# How much TiN precipitates from a steel, and below which temperature?

## Question

My notes on titanium-bearing steel describe the solubility of the nitride by

$$\log\big([\%\mathrm{Ti}][\%\mathrm N]\big)=A-\frac{B}{T}.$$

I can put numbers into this, but I don't see where it comes from. Why does a product of two contents appear, and what do $A$ and $B$ mean? Given the total titanium and nitrogen in a steel, how do I get the temperature at which TiN starts to form on cooling, and the mass of TiN at some lower temperature?

The notes also say that the amount of nitride is largest at the stoichiometric ratio. Largest with what held fixed: the total number of moles, or the total mass of the additions? And does the same reasoning serve for liquid and for solid steel?

## Answer

The product comes from minimising the Gibbs energy of a dilute solution in contact with a pure compound. The amount of precipitate then follows from two mass balances. The stoichiometric ratio is the best one when the total *moles* are fixed; at fixed total *mass* the optimum lies elsewhere. I write M and X for the two solutes and MX for the compound, then set M = Ti and X = N at the end.

### Premises and conventions

1. Temperature and pressure are fixed, the sample is closed, and it is in equilibrium.
2. There is one solution phase, either liquid or solid. Its solvent is iron together with any alloying elements that stay out of the precipitate. The solvent has a fixed composition and a fixed mass.
3. The precipitate is pure, stoichiometric MX. Its interfacial and elastic energies are left out, so its molar Gibbs energy $g$ depends on temperature alone at the given pressure.
4. Both solutes are Henrian, as defined below, and do not interact with each other.

The sample contains a hundred grams of solvent. With $m_0=1$ g, the content $[\%i]=m_i/m_0$ is the number of grams of *dissolved* $i$ in this sample. It is a pure number. The *total* contents, dissolved plus precipitated, are $M_0$ and $X_0$ in the same measure, and $P$ is the number of grams of MX.

This percentage refers to the mass of solvent, which precipitation leaves unchanged. The ordinary mass percentage refers to the mass of the whole solution. The first is larger than the second by the factor $1+(m_\mathrm M+m_\mathrm X)/m_\mathrm{solvent}$, which tends to 1 at high dilution. In that limit the two measures coincide.

The molar masses are $W_\mathrm M$, $W_\mathrm X$ and $W=W_\mathrm M+W_\mathrm X$. The symbol $\log$ means the logarithm to base ten, and $\ln$ the natural one.

Henrian behaviour means

$$\mu_i=\mu_i^\circ(T)+RT\ln[\%i],\qquad i=\mathrm{M},\mathrm{X}.$$

Here $\mu_i^\circ$ is the chemical potential in a reference solution with $[\%i]=1$ that obeys this same law.

### Step 1: the Gibbs energy of the sample

Let the solution hold $n_\mathrm M$ and $n_\mathrm X$ moles of solute, so that $[\%i]=n_iW_i/m_0$. At fixed solvent, $\partial G_\mathrm{sol}/\partial n_i=\mu_i$. Each $\mu_i$ depends on its own $n_i$ alone, so the two integrations from the pure solvent can be done separately. With $\int_0^n\ln(cn')\,dn'=n\ln(cn)-n$ they give

$$G_\mathrm{sol}=G_\mathrm{solvent}+\sum_{i}n_i\left(\mu_i^\circ+RT\ln[\%i]-RT\right).$$

Now let the sample contain $a=m_0M_0/W_\mathrm M$ moles of M and $b=m_0X_0/W_\mathrm X$ moles of X in total, and let $\xi$ moles of MX be precipitated. The solution keeps $a-\xi$ and $b-\xi$ moles, and the whole sample has

$$G(\xi)=G_\mathrm{sol}(a-\xi,\,b-\xi)+\xi g,\qquad 0\le\xi<\min(a,b).$$

Differentiating, and using $\partial G_\mathrm{sol}/\partial n_i=\mu_i$ again,

$$G'(\xi)=g-\mu_\mathrm M-\mu_\mathrm X
=g-\mu_\mathrm M^\circ-\mu_\mathrm X^\circ-RT\ln\big([\%\mathrm M][\%\mathrm X]\big).$$

The product appears because one unit of MX takes one M and one X out of the solution, and the sum of two logarithms is the logarithm of a product.

### Step 2: saturated or not

Define the solubility product $K$ by

$$RT\ln K=g-\mu_\mathrm M^\circ-\mu_\mathrm X^\circ .$$

It depends on temperature but not on the contents. The slope of the Gibbs energy becomes

$$G'(\xi)=RT\ln\frac{K}{[\%\mathrm M][\%\mathrm X]}.$$

A second differentiation gives

$$G''(\xi)=RT\left(\frac1{a-\xi}+\frac1{b-\xi}\right)>0,$$

so $G$ is strictly convex and has at most one minimum. At $\xi=0$ the dissolved contents equal the totals. There are two cases.

- **$M_0X_0\le K$.** Then $G'(0)\ge0$, and convexity makes $G$ rise for every $\xi>0$. The minimum is at $\xi=0$: no precipitate.
- **$M_0X_0>K$.** Then $G'(0)<0$. As $\xi$ approaches $\min(a,b)$, one dissolved content goes to zero and $G'\to+\infty$. The minimum therefore lies in between, where $G'=0$:

$$[\%\mathrm M][\%\mathrm X]=K(T).$$

The equality thus holds when precipitate is present, and also at the point of saturation. In an undersaturated steel the product of the contents is smaller than $K$.

### Step 3: the meaning of A and B

Consider the dissolution MX → M + X into the reference solutions. Its standard Gibbs energy is

$$\Delta G^\circ=\mu_\mathrm M^\circ+\mu_\mathrm X^\circ-g=-RT\ln K .$$

The Gibbs–Helmholtz relation at constant pressure, $d(\Delta G^\circ/T)/d(1/T)=\Delta H^\circ$, turns this into

$$\frac{d\ln K}{d(1/T)}=-\frac{\Delta H^\circ}{R}.$$

As a further premise, take $\Delta H^\circ$ as constant over the temperature range used. Then $\Delta S^\circ$ is constant too, $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$, and division by $-RT\ln10$ gives

$$\log K=A-\frac BT,\qquad A=\frac{\Delta S^\circ}{R\ln10},\qquad B=\frac{\Delta H^\circ}{R\ln10}.$$

Here $\Delta H^\circ$ is the enthalpy of *dissolution*, positive when heat is absorbed. The term $RT\ln[\%i]$ is purely entropic, so the same enthalpy applies at every Henrian content. Multiplying the contents by a constant factor, independent of temperature and composition, multiplies $K$ by a constant: it shifts $A$ and leaves $B$ alone.

### Step 4: the solvus temperature

The boundary between the two cases of Step 2 is $M_0X_0=K(T_\mathrm s)$. Taking logarithms and solving for the temperature,

$$T_\mathrm s=\frac{B}{A-\log(M_0X_0)}.$$

For $B>0$ this is a positive temperature if $A>\log(M_0X_0)$. Since $K$ then rises with temperature, MX is present below $T_\mathrm s$ and absent above it. If instead $A\le\log(M_0X_0)$, then $\log K<A\le\log(M_0X_0)$ at every temperature. In that case the model has precipitate throughout its range and no solvus.

### Step 5: the amount of precipitate

A mass $P$ of MX contains the mass $PW_\mathrm M/W$ of M and $PW_\mathrm X/W$ of X. What remains dissolved must satisfy the saturation condition, so below the solvus

$$\left(M_0-P\frac{W_\mathrm M}{W}\right)\left(X_0-P\frac{W_\mathrm X}{W}\right)=K(T).$$

In moles, with $P=\xi W/m_0$, this reads

$$(a-\xi)(b-\xi)=\kappa,\qquad \kappa=\frac{m_0^2K}{W_\mathrm MW_\mathrm X}.$$

The quadratic $\xi^2-(a+b)\xi+ab-\kappa=0$ has the roots

$$\xi_\pm=\frac{a+b\pm\sqrt{(a-b)^2+4\kappa}}2 .$$

Because $\kappa>0$, the square root exceeds $|a-b|$. Hence $\xi_+>\max(a,b)$, which would need more solute than the sample has. The root $\xi_-$ is below $\min(a,b)$, and it is positive when $ab>\kappa$, which is the same condition as $M_0X_0>K$. The physical solution is

$$\boxed{\,P=\frac{W}{2m_0}\left[a+b-\sqrt{(a-b)^2+4\kappa}\,\right]\,}$$

for $M_0X_0>K$, and $P=0$ otherwise.

Two limits check it. At the solvus $\kappa=ab$, the square root equals $a+b$, and $P$ vanishes. For $\kappa\to0$ the square root becomes $|a-b|$ and $\xi\to\min(a,b)$: the scarcer element is used up.

### Step 6: growth on cooling

Write $x_\mathrm M=a-\xi$ and $x_\mathrm X=b-\xi$ for the dissolved moles. Differentiating $x_\mathrm Mx_\mathrm X=\kappa$ at fixed totals gives $-(x_\mathrm M+x_\mathrm X)\,d\xi=d\kappa$. From Step 3, $d\kappa/dT=\kappa B\ln10/T^2$. Therefore

$$\frac{d\xi}{dT}=-\frac{B\ln10}{T^2}\,\frac{x_\mathrm Mx_\mathrm X}{x_\mathrm M+x_\mathrm X}.$$

For $B>0$ the right side is negative, so the equilibrium amount grows as the temperature falls.

### Step 7: the best ratio at fixed total moles

Fix the temperature and the sum $s=a+b$, and vary the ratio of M to X. The two mole balances add up to

$$2\xi=s-(x_\mathrm M+x_\mathrm X).$$

So the amount of MX is largest when the number of dissolved moles is smallest. Their product is pinned at $\kappa$, and $(\sqrt{x_\mathrm M}-\sqrt{x_\mathrm X})^2\ge0$ gives

$$x_\mathrm M+x_\mathrm X\ge2\sqrt\kappa,\qquad\text{hence}\qquad \xi\le\frac s2-\sqrt\kappa .$$

Equality requires $x_\mathrm M=x_\mathrm X$, and since both differ from the totals by the same $\xi$, it requires $a=b$. This is the stoichiometric ratio, in mass terms $M_0/X_0=W_\mathrm M/W_\mathrm X$.

The bound is a positive amount if $s>2\sqrt\kappa$. Otherwise $ab\le s^2/4\le\kappa$, and no ratio gives any precipitate.

The product $ab$ at fixed $s$ is also largest at $a=b$. Where Step 4 gives a solvus and $B>0$, the stoichiometric steel therefore has the highest solvus temperature among steels with the same total moles.

### Step 8: the best ratio at fixed total mass

Now fix $\Sigma=M_0+X_0$ instead. Mass conservation says

$$P=\Sigma-[\%\mathrm M]-[\%\mathrm X].$$

The product of the dissolved *contents* is pinned at $K$, so the same inequality gives

$$P\le\Sigma-2\sqrt K,\qquad\text{with equality at}\qquad[\%\mathrm M]=[\%\mathrm X]=\sqrt K .$$

For $\Sigma>2\sqrt K$ this optimum is reached with

$$M_0=\sqrt K+P\frac{W_\mathrm M}W,\qquad X_0=\sqrt K+P\frac{W_\mathrm X}W .$$

The solution now keeps equal masses, not equal moles. If M is the heavier element, $M_0/X_0$ lies between 1 and $W_\mathrm M/W_\mathrm X$, so the best steel has more X than stoichiometry asks for. The statement in your notes thus needs the words "at fixed total moles".

### Step 9: liquid and solid steel

Nothing above used the state of the solution. The precipitate has the same $g$ in both cases, but $\mu_\mathrm M^\circ$ and $\mu_\mathrm X^\circ$ belong to the solution phase. Liquid and solid steel therefore need separate pairs $(A,B)$, and each pair goes into the same formulas. A partly frozen steel is outside premise 2, since its solutes are shared between two solutions.

### Numerical illustration: TiN in a model steel

Take 0.020 g of titanium and 0.004 g of nitrogen in total per hundred grams of solvent. The solubility parameters are assumed, round values for a model steel:

- liquid: $A=5.9$, $B=16500$ K;
- solid: $A=5.2$, $B=15500$ K.

The model steel is also assumed to be fully liquid at 1800 K and upwards, and a single solid solution from 1700 K down to 1500 K. The molar masses are 47.867 g/mol for Ti and 14.007 g/mol for N. For these contents, the factor between the two kinds of percentage is at most 1.00024.

**Liquid at 1800 K.** The product of the totals is $M_0X_0=$ 8.00 × 10⁻⁵, and the solubility product is $K=$ 5.41 × 10⁻⁴. The product is below $K$, so there is no TiN. The slope of the Gibbs energy says the same: $G'(0)=$ 28.6 kJ/mol is positive. Since $B>0$, the hotter liquid is free of TiN as well.

**Solvus in the solid.** Step 4 gives

$$T_\mathrm s=\frac{B}{A-\log(M_0X_0)}=1667\ \mathrm K,$$

which lies inside the assumed range of the solid solution.

**Solid at 1500 K.** Now $K=$ 7.36 × 10⁻⁶, which is below $M_0X_0$, so TiN is present. The steps are:

- total moles: $a=$ 4.18 × 10⁻⁴ mol of Ti and $b=$ 2.86 × 10⁻⁴ mol of N;
- $\kappa=$ 1.10 × 10⁻⁸ mol²;
- precipitated: $\xi=$ 2.28 × 10⁻⁴ mol, hence $P=$ 0.0141 g of TiN per hundred grams of solvent.

| Element | Total (g) | In TiN (g) | Dissolved (g) | Share in TiN (%) |
|---|---|---|---|---|
| Ti | 0.020 | 0.0109 | 0.00909 | 54.5 |
| N | 0.004 | 0.00319 | 8.09 × 10⁻⁴ | 79.8 |

The dissolved contents multiply to 7.36 × 10⁻⁶, as they must. By Step 6, the mass of TiN grows, as the steel cools to 1500 K, at a final rate of 4.35 × 10⁻⁵ g per kelvin.

The TiN curve leaves zero at the solvus, 1667 K, and is steepest just below it, flattening on further cooling. The figure shows the equilibrium masses of TiN and of dissolved Ti and N in the solid steel against temperature, with the totals fixed at 0.020 g of Ti and 0.004 g of N per hundred grams of solvent and with the solid's $A$ and $B$. Above the solvus both dissolved masses stay at their totals; below it they fall as TiN takes up the two elements.

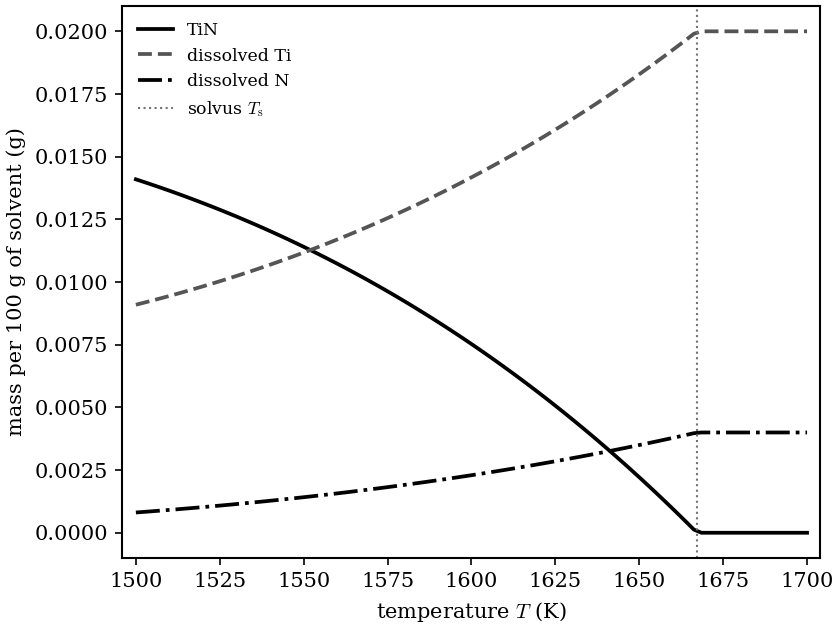

**Changing the ratio.** This steel has more moles of Ti than of N. With the same total moles in the stoichiometric ratio, it would contain 0.0168 g of Ti and 0.00493 g of N, and the TiN at 1500 K would rise to 0.0153 g. With the same total *mass* of additions as in the original steel, the optimum is 0.0171 g of Ti and 0.00692 g of N, which gives 0.0186 g of TiN. Its mass ratio Ti/N is 2.47, below the stoichiometric 3.42, in line with Step 8.